# Band-to-band tunnelling conductance of a two-dimensional Dirac junction

**Result.** A two-band channel of gap $E_g$ and velocity $v$ in a uniform junction field of magnitude $F$ has, at zero temperature and to first order in the bias, the conductance per width

$$\frac{G}{W}=\frac{g_s g_v q^2}{2\pi h}\sqrt{\frac{qF}{\hbar v}}\;\exp\!\left[-\frac{\pi E_g^2}{4\hbar v\,qF}\right],$$

provided that the range of transverse wave numbers open in both leads covers the Gaussian derived below. Two derivations follow. The first scatters a stationary wave in real space. The second follows electrons in time and counts the pairs they create.

## Model and conventions

- $q>0$ is the elementary charge, and $g_s$, $g_v$ count equal spin and valley copies.
- The field lies along $x$. The electron's potential energy is $U=qFx$, so the force on it is $-qF$.
- The channel is uniform along $y$, which conserves the transverse wave number $k$.
- $W$ is the channel width and $V$ the small bias.

For one spin and valley copy,

$$H=v(p_x\sigma_x+\hbar k\,\sigma_y)+\tfrac{1}{2}E_g\sigma_z+qFx .$$

A spin rotation about $\sigma_x$ turns $\hbar vk\,\sigma_y+\tfrac12E_g\sigma_z$ into $\varepsilon\sigma_z$, with

$$\varepsilon^2=\tfrac14E_g^2+\hbar^2v^2k^2 .$$

A second rotation exchanges $\sigma_x$ and $\sigma_z$, giving

$$H=v p_x\sigma_z+\varepsilon\sigma_x+qFx .$$

Each transverse mode is thus a one-dimensional problem with half-gap $\varepsilon$. Its length scale and dimensionless half-gap are

$$\ell=\sqrt{\frac{\hbar v}{qF}},\qquad \lambda=\frac{\varepsilon}{\sqrt{\hbar v\,qF}} .$$

## Route 1: stationary scattering in real space

**Wave equation.** Put the energy at zero, which fixes the origin of $x$, and write $x=\ell\xi$. The components $(u,w)$ obey

$$-iu'+\xi u+\lambda w=0,\qquad iw'+\xi w+\lambda u=0 .$$

The velocity operator is $v\sigma_z$, so the conserved current is $v(|u|^2-|w|^2)$. Hence $u$ moves to the right and $w$ to the left. Far to the left the electron is in the conduction band, and far to the right it is in the valence band.

The first equation gives $\lambda w=iu'-\xi u$. Inserting this in the second gives

$$u''+(\xi^2-\lambda^2+i)\,u=0 .$$

**Boundary condition.** For a wave incident from the left, nothing arrives from the right, so $w\to0$ as $\xi\to+\infty$. The solution with this property is a parabolic cylinder function,

$$u=D_\nu(z),\qquad z=\sqrt2\,e^{i\pi/4}\xi,\qquad \nu=\tfrac{i}{2}\lambda^2 .$$

On the right, $\arg z=\pi/4$ and $D_\nu(z)\simeq z^\nu e^{-z^2/4}$. This has constant modulus, and its $w$ vanishes as $1/\xi$.

**Connection to the left.** The left side is the ray $\arg z=-3\pi/4$. There the standard connection formula, valid for $-5\pi/4<\arg z<-\pi/4$, reads

$$D_\nu(z)\simeq z^\nu e^{-z^2/4}-\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,e^{-i\pi\nu}z^{-\nu-1}e^{z^2/4}.$$

The second term falls as $1/|\xi|$ in $u$. Through $\lambda w=iu'-\xi u$ it supplies a $w$ of constant modulus, the reflected wave. The first term is the incident wave.

Both $e^{-z^2/4}$ factors have unit modulus on these rays. The incident and transmitted amplitudes therefore differ in modulus only through $z^\nu$, whose modulus is $|e^{i\nu\arg z}|=e^{-\lambda^2\arg z/2}$ for this $\nu$:

$$\frac{|u(-\infty)|}{|u(+\infty)|}=\frac{e^{3\pi\lambda^2/8}}{e^{-\pi\lambda^2/8}}=e^{\pi\lambda^2/2}.$$

The transmission probability is the ratio of transmitted to incident current,

$$T(k)=e^{-\pi\lambda^2}=\exp\!\left[-\frac{\pi E_g^2}{4\hbar v\,qF}\right]e^{-\pi\ell^2k^2}.$$

**Sum over modes.** A change of energy shifts the origin of $x$, so $T$ does not depend on energy. At zero temperature the Landauer formula then gives

$$G=\frac{g_sg_vq^2}{h}\sum_kT(k)=\frac{g_sg_vq^2}{h}\,W\!\int\frac{dk}{2\pi}\,T(k).$$

If modes with $|k|<K$ are open in both leads, the integral contains

$$\int_{-K}^{K}e^{-\pi\ell^2k^2}\,dk=\frac{1}{\ell}\,\mathrm{erf}\!\left(\sqrt\pi\,K\ell\right).$$

For $\sqrt\pi K\ell\gg1$ the error function tends to 1. The factor $1/\ell=\sqrt{qF/(\hbar v)}$ then completes the stated result.

## Route 2: pair creation in time

**Sweep through the gap.** The substitution $\psi=e^{-iqFxt/\hbar}\chi$ removes the potential and replaces $p_x$ by $p_x-qFt$. With $t=0$ set at the passage through $\hbar k_x=0$, each electron has

$$H(t)=-vqFt\,\sigma_z+\varepsilon\sigma_x .$$

The lower component has energy $+vqFt$ without coupling. It belongs to the valence band at early times and to the conduction band at late times. The probability of remaining in it is therefore the probability $P$ of crossing the gap.

Let $s=t\sqrt{vqF/\hbar}$, and let $A$ and $B$ be the upper and lower amplitudes with their uncoupled phases removed. Then

$$B'=-i\lambda e^{is^2}A,\qquad A'=-i\lambda e^{-is^2}B,$$

with $B=1$ and $A=0$ at early times.

**Series to all orders.** Repeated integration gives

$$B(\infty)=\sum_{N=0}^{\infty}(-\lambda^2)^NJ_N,\qquad J_0=1,$$

$$J_N=\int_{s_1<\dots<s_{2N}}\exp\!\Big[i\sum_{p=1}^{N}(s_{2p}^2-s_{2p-1}^2)\Big]\,ds_1\cdots ds_{2N}.$$

Introduce

$$y_p=s_{2p}-s_{2p-1},\qquad x_p=s_{2p-1}-\sum_{j<p}y_j .$$

This change of variables has unit Jacobian. The time ordering becomes $y_p>0$ together with $x_1<x_2<\dots<x_N$, because $x_{p+1}-x_p=s_{2p+1}-s_{2p}$. The phase becomes

$$\sum_p(s_{2p}^2-s_{2p-1}^2)=2\sum_px_py_p+\Big(\sum_py_p\Big)^2 .$$

This is unchanged when the pairs $(x_p,y_p)$ are permuted. The ordered region thus contributes $1/N!$ of the integral over all real $x_p$.

**The integrals.** The oscillating integrals are defined by a factor $e^{-\eta\sum_px_p^2}$ with $\eta\to0^+$. It respects the same permutation symmetry. Each $x_p$ integral gives

$$\int_{-\infty}^{\infty}e^{-\eta x^2+2ixy}\,dx=\sqrt{\frac{\pi}{\eta}}\,e^{-y^2/\eta}.$$

This confines $y$ to a range of order $\sqrt\eta$, where the factor $e^{i(\sum_p y_p)^2}$ tends to 1. The remaining integral over $y>0$ is

$$\int_0^\infty\sqrt{\frac{\pi}{\eta}}\,e^{-y^2/\eta}\,dy=\frac{\pi}{2}.$$

Hence $J_N=(\pi/2)^N/N!$, and the series sums to

$$B(\infty)=e^{-\pi\lambda^2/2},\qquad P=|B(\infty)|^2=e^{-\pi\lambda^2}.$$

**Counting pairs.** A filled valence band holds $dk_x/2\pi$ states per length in each mode. The field carries them through the gap at the rate $|\dot k_x|=qF/\hbar$. The number of pairs created per area and time is

$$R=g_sg_v\,\frac{qF}{h}\int\frac{dk}{2\pi}\,P(k).$$

**From pair rate to conductance.** In a uniform field, a displacement $\delta x$ shifts the energy by $qF\,\delta x$. The creation rate per width and per energy is therefore $R/(qF)$ at every energy.

In the junction at zero temperature, net transfer requires a filled state on one side and an empty state on the other at the same energy. The bias opens an energy window $qV$ of this kind, so

$$\frac IW=q\,\frac{R}{qF}\,qV=\frac{g_sg_vq^2V}{h}\int\frac{dk}{2\pi}\,P(k).$$

Reversing the bias reverses the transfer. Unitarity of the two-level evolution gives both directions the same probability, so the conductance is the same.

It remains to integrate over $k$. Write $P=P_0e^{-\pi\ell^2k^2}$, where $P_0$ is the value at $k=0$. The Gaussian has area $1/\ell$, so

$$\frac GW=\frac{g_sg_vq^2}{2\pi h\,\ell}\,P_0,\qquad P_0=\exp\!\left[-\frac{\pi E_g^2}{4\hbar v\,qF}\right],$$

which is the stated result.

## What each route assumes

**Both routes** use the two-band Hamiltonian with constant $E_g$ and $v$, a uniform field, conserved $k$, equal spin and valley copies, zero temperature and first order in $V$. Both also need the open modes to cover the Gaussian. Route 1 does not expand in $\lambda$, and Route 2 sums its series in $\lambda^2$ to all orders, so neither requires a small tunnelling probability.

| Step | Route 1 | Route 2 |
|---|---|---|
| Crossing the gap | The uniform region is long enough for the asymptotic waves to form | The sweep lasts long enough for the amplitudes to reach their limits |
| Mathematical input | Connection formula for $D_\nu$ | Gaussian definition of the oscillating time integrals |
| Ends of the junction | The joins to the leads reflect nothing | Created carriers leave without a second passage |
| Counting | Landauer formula for coherent, elastic transport | Filled initial states, empty final states, and equal rates at all energies |

## Worked case: a model of a monolayer WSe₂ homojunction

The field is 5 × 10⁶ V/cm. The model's parameters are assumed: a gap of 1.6 eV, a velocity of 6 × 10⁵ m/s, one spin branch per valley ($g_s=$ 1), two valleys ($g_v=$ 2), and open modes up to $K=$ 2 nm⁻¹. The results belong to this model.

| Quantity | Value |
|---|---|
| Length $\ell$ | 0.889 nm |
| Exponent $\pi E_g^2/(4\hbar v\,qF)$ | 10.2 |
| Transmission at $k=0$ | 3.78 × 10⁻⁵ |
| Prefactor of $G/W$ | 1.39 × 10⁴ S/m |
| $G/W$ | 0.525 S/m |
| Fraction of the Gaussian beyond $K$ | 8.4 × 10⁻⁶ |

One S/m equals one µS/µm. The last row is $1-\mathrm{erf}(\sqrt\pi K\ell)$. It is below one part in a thousand, so the assumed modes cover the Gaussian to that accuracy.

**Sensitivity to the field.** Differentiating the logarithm of the result at fixed $E_g$ and $v$ gives

$$\frac{d\ln G}{d\ln F}=\frac12+\frac{\pi E_g^2}{4\hbar v\,qF}.$$

The $\tfrac12$ comes from the widening Gaussian and the second term from the tunnelling exponent. In this model the sum is 10.7. A small relative change of the field thus changes the conductance by 10.7 times that relative amount.

The conductance per width rises steeply with the junction field, and the rise is steeper for a larger gap. The middle curve has the gap of the worked case, 1.6 eV, and the other two have gaps a quarter smaller and a quarter larger. The velocity is held at 6 × 10⁵ m/s, with $g_s=$ 1 and $g_v=$ 2.

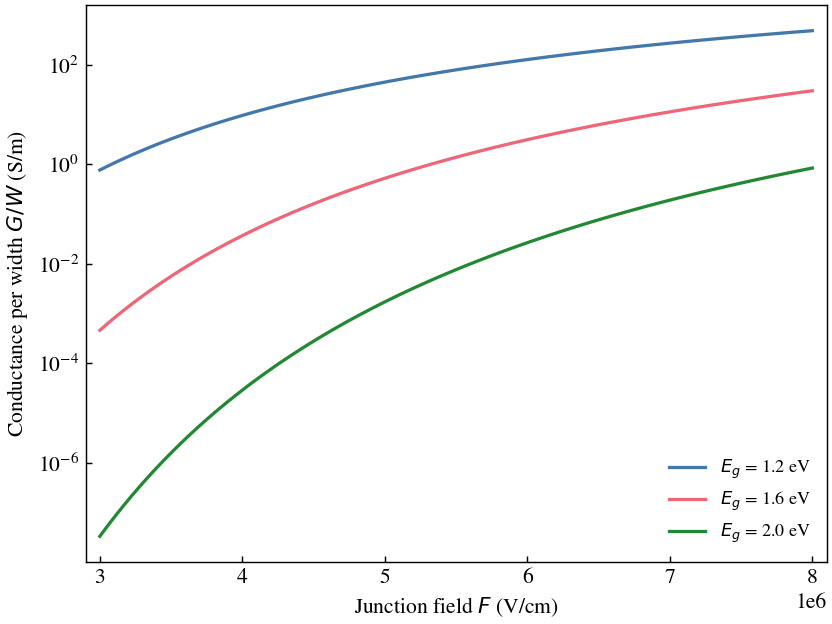

